Question: Magnetostriction constants of a cubic crystal from B₁ and B₂: where do the elastic constants go?

I want to derive these two formulas for a free cubic ferromagnet:

    λ₁₀₀ = −(2/3) B₁/(c₁₁ − c₁₂)
    λ₁₁₁ = −B₂/(3c₄₄)

I add the linear magnetoelastic energy to the elastic energy and minimise over the strains. With the magnetisation along [100] this gives me

    ε_xx = −B₁(c₁₁ + c₁₂)/[(c₁₁ − c₁₂)(c₁₁ + 2c₁₂)]

which is not the first formula. How does c₁₁ + 2c₁₂ disappear? And does the 3 in the second formula depend on how the shear strain is defined? A worked number for bulk nickel would help.

Answer:

Your strain is correct, but it is not yet λ₁₀₀. It still contains a strain that is the same for every direction of the magnetisation, and λ₁₀₀ is defined with that part subtracted. The prefactor of the second formula does depend on the shear convention, so I fix that first.

1. Premises and conventions

The axes x, y, z lie along the cube edges. The unit vector α = (α₁, α₂, α₃) is the direction of the magnetisation, so α₁² + α₂² + α₃² = 1. Magnetisation and strain are uniform, the strains are small, and no external stress or clamping acts. The magnetostatic energy is taken as independent of strain.

Shear is written as engineering strain, twice the tensor component:

    γ_xy = 2ε_xy,  γ_yz = 2ε_yz,  γ_zx = 2ε_zx

The energy per unit undeformed volume is E = E_el + E_me, with

    E_el = ½c₁₁(ε_xx² + ε_yy² + ε_zz²)
         + c₁₂(ε_xx ε_yy + ε_yy ε_zz + ε_zz ε_xx)
         + ½c₄₄(γ_xy² + γ_yz² + γ_zx²)

    E_me = B₁(α₁² ε_xx + α₂² ε_yy + α₃² ε_zz)
         + B₂(α₁α₂ γ_xy + α₂α₃ γ_yz + α₃α₁ γ_zx)

I hold α fixed and minimise over the six strains. Energy terms that depend on α alone, such as the magnetocrystalline anisotropy of the unstrained crystal, are then constants and drop out.

2. Definition of the magnetostriction constants

Let e(β, α) be the relative elongation along a unit vector β when the magnetisation points along α. For a crystal direction n,

    λ_n = e(n, n) − ⟨e(n, α)⟩

where ⟨…⟩ is the average over all directions of α. The reference length is therefore that of a state with no preferred magnetisation direction.

3. There is one minimum

Write T = ε_xx + ε_yy + ε_zz. The normal-strain part of E_el can be regrouped as

    ½(c₁₁ − c₁₂)[(ε_xx − T/3)² + (ε_yy − T/3)² + (ε_zz − T/3)²]
    + (1/6)(c₁₁ + 2c₁₂)T²

To check this, use ε_xx² + ε_yy² + ε_zz² = (sum of the squared deviations) + T²/3, and note that the sum of the three products in E_el is half of T² minus the sum of squares.

If c₁₁ − c₁₂, c₁₁ + 2c₁₂ and c₄₄ are all positive, E_el is a positive definite quadratic form. Adding the linear E_me shifts its minimum but leaves it unique, so the stationary point is the minimum.

4. Normal strains

Setting ∂E/∂ε_xx = 0 gives

    c₁₁ε_xx + c₁₂(ε_yy + ε_zz) + B₁α₁² = 0

Since ε_yy + ε_zz = T − ε_xx, this is

    (c₁₁ − c₁₂)ε_xx + c₁₂T + B₁α₁² = 0        (A)

The y and z equations have the same form. Add all three and use |α| = 1:

    (c₁₁ + 2c₁₂)T + B₁ = 0,  so  T = −B₁/(c₁₁ + 2c₁₂)

The volume change T does not depend on α. Putting it back into (A):

    ε_xx = −[B₁/(c₁₁ − c₁₂)] [α₁² − c₁₂/(c₁₁ + 2c₁₂)]

and likewise for ε_yy with α₂² and ε_zz with α₃². For α₁ = 1 the last bracket equals (c₁₁ + c₁₂)/(c₁₁ + 2c₁₂), which reproduces your expression.

5. Shear strains

Setting ∂E/∂γ_xy = 0 gives c₄₄γ_xy + B₂α₁α₂ = 0, so

    γ_xy = −B₂α₁α₂/c₄₄

and cyclically for the other two.

6. Elongation along an arbitrary direction

A line element along β becomes β + εβ, with ε the symmetric strain tensor. To first order its length is 1 + β·εβ. Each off-diagonal component occurs twice in β·εβ, and 2ε_xy = γ_xy, hence

    e = ε_xx β₁² + ε_yy β₂² + ε_zz β₃²
      + γ_xy β₁β₂ + γ_yz β₂β₃ + γ_zx β₃β₁

Insert the strains from sections 4 and 5 and use |β| = 1:

    e(β, α) = −[B₁/(c₁₁ − c₁₂)] [α₁²β₁² + α₂²β₂² + α₃²β₃² − c₁₂/(c₁₁ + 2c₁₂)]
              −(B₂/c₄₄)(α₁α₂β₁β₂ + α₂α₃β₂β₃ + α₃α₁β₃β₁)

7. Subtracting the average

The averages of α₁², α₂² and α₃² are equal by symmetry and add up to 1, so each is 1/3. The average of α₁α₂ vanishes because the product changes sign under α₁ → −α₁; the same holds for the other two products. Therefore

    ⟨e(β, α)⟩ = −[B₁/(c₁₁ − c₁₂)] [1/3 − c₁₂/(c₁₁ + 2c₁₂)]
              = −B₁/[3(c₁₁ + 2c₁₂)]

This is T/3, an equal strain in every direction. When it is subtracted, the term c₁₂/(c₁₁ + 2c₁₂) cancels:

    e − ⟨e⟩ = −[B₁/(c₁₁ − c₁₂)] [α₁²β₁² + α₂²β₂² + α₃²β₃² − 1/3]
              −(B₂/c₄₄)(α₁α₂β₁β₂ + α₂α₃β₂β₃ + α₃α₁β₃β₁)        (B)

That is where your c₁₁ + 2c₁₂ goes: it belongs to the volume change.

An extra isotropic coupling B₀T in the energy would not alter this. It adds −B₀/(c₁₁ + 2c₁₂) to each normal strain whatever α is, and the subtraction removes it too.

8. The two constants

For α = β = [100], the sum of the α²β² terms is 1 and the shear products vanish. Equation (B) gives

    λ₁₀₀ = −[B₁/(c₁₁ − c₁₂)](1 − 1/3) = −(2/3) B₁/(c₁₁ − c₁₂)

For α = β = [111]/√3, every squared component is 1/3. The sum of the α²β² terms is 3 × 1/9 = 1/3, so the B₁ part vanishes. The three shear products are 1/9 each and add up to 1/3:

    λ₁₁₁ = −B₂/(3c₄₄)

In terms of these constants, (B) reads

    e − ⟨e⟩ = (3/2)λ₁₀₀(α₁²β₁² + α₂²β₂² + α₃²β₃² − 1/3)
              + 3λ₁₁₁(α₁α₂β₁β₂ + α₂α₃β₂β₃ + α₃α₁β₃β₁)

On your second question: suppose the shear coupling is instead written with tensor strains, as B₂′(α₁α₂ε_xy + α₂α₃ε_yz + α₃α₁ε_zx). Equating the two energies gives B₂′ = 2B₂, and the same λ₁₁₁ then reads −B₂′/(6c₄₄). The physical strain is unchanged; the coupling constant has been renamed.

9. Numbers with the elastic constants of bulk nickel

The compiled room-temperature values for fcc Ni listed by D. N. Blaschke are

    c₁₁ = 248.1 GPa,  c₁₂ = 154.9 GPa,  c₄₄ = 124.2 GPa

They satisfy the three positivity conditions of section 3. For the couplings I assume B₁ = 6 MPa and B₂ = 9 MPa (1 MPa = 1 MJ/m³), so the results describe a model crystal with nickel's elastic constants.

With c₁₁ − c₁₂ = 93.2 GPa,

    λ₁₀₀ = −(2/3) × 6 MPa / 93.2 GPa = −4.29 × 10⁻⁵
    λ₁₁₁ = −9 MPa / (3 × 124.2 GPa) = −2.42 × 10⁻⁵

Both are negative: relative to the directional average, the model crystal is shorter along its magnetisation when that points along [100] or [111].

Now take a bar with an undeformed length L = 10 mm along [100] and turn its magnetisation from [010] to [100]. The sum of the α²β² terms goes from 0 to 1, so the length changes by

    ΔL = (3/2)λ₁₀₀L = −644 nm

The bar contracts, and the isotropic strain has no part in this change because it is the same before and after the turn.

The full strain ε_xx lies below the strain with the directional average subtracted by the same amount, 3.58 × 10⁻⁶, at every angle of this turn. Both are plotted for magnetisation in the xy plane, with the elastic constants of nickel and B₁ = 6 MPa held fixed. Only the subtracted curve ends at λ₁₀₀ when the magnetisation reaches [100], yet both curves fall by the same total.

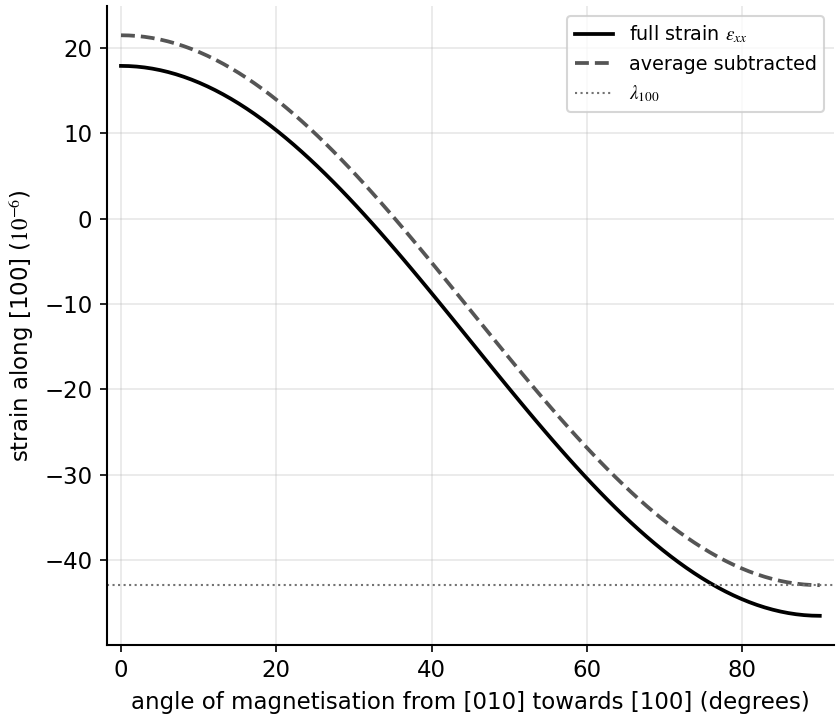

